Logistic acid amplification at equal loading

An acid amplifier is a compound whose decomposition is catalysed by acid and releases further acid. During a post-exposure bake the acid acts as a catalyst both for the amplifier and for the deprotection of the polymer. The smallest model of this scheme is one well-mixed cell with equal starting amounts of amplifier and photoacid. It has one independent acid variable, and a shift of its time origin gives the result for every other loading.

Premises and conventions

Let H(t) and A(t) be the number densities of acid and amplifier, with H(0) = H0 and A(0) = A0. Let m(t) be the fraction of the initially protected polymer sites that are still protected, so m(0) = 1. Time t starts with the bake. The premises are:

• The temperature is constant, so the rate constants k and kd are constant.
• The densities are uniform and obey deterministic rate laws.
• Each amplifier molecule yields one acid: A + H → 2H.
• Acid is neither lost nor neutralised, and deprotection does not consume it.

The rate laws are then

dH/dt = k H A,  dA/dt = −k H A,  dm/dt = −kd H m.  (1)

Both k and kd have the dimension volume/time. Adding the first two laws shows that S = A + H = A0 + H0 is conserved. Write ρ = kd/k for the ratio of the rate constants.

The model with equal loading

Set A0 = H0, so that S = 2H0. The conserved sum leaves one variable y, defined by

H = H0(1 + y),  A = H0(1 − y),  y(0) = 0.

With the dimensionless time τ = k H0 t, the first law in (1) becomes

dy/dτ = (1 + y)(1 − y) = 1 − y².

Separation gives τ = ∫ dy′/(1 − y′²) from 0 to y, which is artanh y. Hence y = tanh τ, and

H = H0(1 + tanh τ),  A = H0(1 − tanh τ).  (2)

The acid density rises from H0 towards 2H0 as the amplifier is used up. Its growth rate is k H0²(1 − y²), which is largest at y = 0. Equal loading therefore starts the bake at the steepest point of the logistic curve, and the growth rate falls from then on.

The protected fraction needs no further integration. Dividing the last two laws in (1) by m and A gives

d ln m/dt = −kd H,  d ln A/dt = −k H.

The two logarithms fall in the fixed ratio ρ, so

m = (A/A0)^ρ.  (3)

The amplifier is thus a record of the accumulated acid exposure ∫H dt, and the polymer reads the same record with exponent ρ. Since 1 − tanh τ = 2/(1 + exp(2τ)), equal loading gives

m = [2/(1 + exp(2τ))]^ρ,  or  ln m = −ρ(τ + ln cosh τ).  (4)

The term −ρτ is the deprotection by the original photoacid alone. The term −ρ ln cosh τ is the amplifier's contribution. It begins as −ρτ²/2, because new acid must first form before it can deprotect.

At late times, ln cosh τ − τ tends to −ln 2, so ln m approaches the straight line

ln m = −2ρ(τ − (ln 2)/2).

This is the deprotection by acid of constant density 2H0, started late by the time (ln 2)/(2k H0).

Numbers for a model resist

Take a model resist with an assumed photoacid density H0 = 0.05 nm⁻³, an equal amplifier density, and assumed rate constants k = 0.4 nm³/s and kd = 0.6 nm³/s. Then ρ = 1.50 and k H0 = 0.0200 s⁻¹. Equations (2) and (4) give the following values. The last column is exp(−ρτ), the protected fraction for the same photoacid without amplifier.

t (s) | H (nm⁻³) | A (nm⁻³) | m | m without amplifier
0 | 0.05 | 0.0500 | 1 | 1
20 | 0.0690 | 0.0310 | 0.488 | 0.549
40 | 0.0832 | 0.0168 | 0.195 | 0.301
60 | 0.0917 | 0.00832 | 0.0678 | 0.165

The delay of the late straight line is 17.3 s.

The approach of ln m to its late straight line is plotted for the model resist, as m on a logarithmic axis against the bake time, with H0 = A0 = 0.05 nm⁻³, k = 0.4 nm³/s and kd = 0.6 nm³/s held fixed. The curve of equation (4) starts along the line without amplifier, then bends down and joins the steeper late line. Extended back, the late line reaches m = 1 at the delay of 17.3 s.

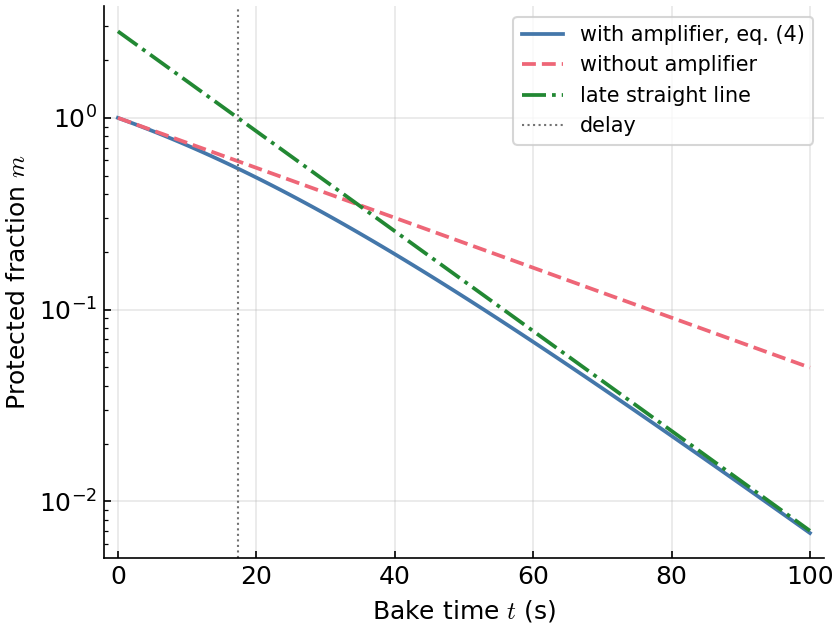

Equation (4) can also be solved for the bake time that leaves a chosen protected fraction m*:

t* = ln(2 m*^(−1/ρ) − 1)/(2k H0).  (5)

Without amplifier the time is ln(1/m*)/(ρ k H0). For m* = 0.2, the model needs 39.5 s with amplifier and 53.6 s without it.

From equal loading to the general statement

Now let A0 and H0 be any two positive densities with sum S. Define y by H = (S/2)(1 + y) and A = (S/2)(1 − y). The first law in (1) becomes

dy/dt = (kS/2)(1 − y²).

This is the equation of the equal-loading model with the same total S. Time does not appear explicitly in it, so a shifted solution is again a solution:

y = tanh[kS(t − ts)/2].

The starting value y(0) = (H0 − A0)/S fixes the shift:

ts = ln(A0/H0)/(kS).  (6)

Every mixture therefore runs along the equal-loading curve of its own total S. If A0 > H0, ts is positive and the mixture reaches the equal composition A = H after the time ts. If A0 < H0, ts is negative and the mixture starts beyond that point. For A0 = H0 the shift vanishes.

Inserting the shift and using 1 + tanh u = 2/(1 + exp(−2u)) gives

H = H0 S/(H0 + A0 exp(−kSt)).  (7)

The amplifier density is the remainder,

A = S − H = A0 S/(A0 + H0 exp(kSt)),

and equation (3), which was derived without using equal loading, gives

m = [S/(A0 + H0 exp(kSt))]^(kd/k).  (8)

Equations (7) and (8) are the general statement. Setting A0 = H0 and S = 2H0 turns kSt into 2τ and returns equations (2) and (4). For the model resist at 60 s, equation (7) gives H = 0.0917 nm⁻³ and equation (8) gives m = 0.0678, in agreement with the last row of the table.

The limit A0 → 0 is a second check. Then S → H0, equation (7) gives the constant density H0, and equation (8) gives m = exp(−kd H0 t).

What changes with one acid and one amplifier molecule

The rate laws in (1) treat densities as continuous and deterministic. The role of this premise can be seen in a cell of volume V = 1/H0 that contains exactly one acid molecule and one amplifier molecule. For the model resist, V = 20 nm³. Consider many independent cells of this kind, with no exchange between them. Let the amplifier molecule react at the rate k/V = k H0 per acid molecule present, and let a protected site react at the rate kd/V per acid molecule.

The amplifier survives to time τ with probability exp(−τ), since one acid is present until it reacts. The acid count is 1 before that event and 2 after it, so its mean is

⟨N⟩ = 2 − exp(−τ).  (9)

The deterministic law (2) gives H V = 1 + tanh τ for the same volume. Both start at 1 with slope 1 in τ and both end at 2. Their difference is

(1 + tanh τ) − ⟨N⟩ = exp(−τ)(1 − 1/cosh τ),

which is positive for τ > 0. The cause is a correlation: a cell that still has its amplifier has one acid, while a cell with two acids has no amplifier left. If p = exp(−τ) is the survival probability, the mean of the product of the two counts is p. The product of their means is p(2 − p), which is larger by p(1 − p). The deterministic law uses the product of the means.

For the protected site, let P1 and P2 be the probabilities that it is still protected with one and with two acids present. They obey

dP1/dτ = −(1 + ρ)P1,  dP2/dτ = P1 − 2ρP2,

with P1(0) = 1 and P2(0) = 0. For ρ ≠ 1 the solution gives the protected fraction

P1 + P2 = [ρ exp(−(1 + ρ)τ) − exp(−2ρτ)]/(ρ − 1).  (10)

At 60 s this is 0.0947, compared with 0.0678 from equation (4). The sign of the difference holds for every ρ > 0 and τ > 0. The protected fraction in the cells is the mean of exp(−ρ∫N dτ). By Jensen's inequality for the convex exponential, this mean is at least exp(−ρ∫⟨N⟩dτ). That value in turn exceeds the deterministic m, because ⟨N⟩ lies below 1 + tanh τ.

The one-variable cell with equal loading thus reproduces equations (7) and (8) exactly under the deterministic rate laws. The isolated molecular pair has the same stoichiometry and the same rate constants, but its correlations slow the mean amplification and leave more sites protected.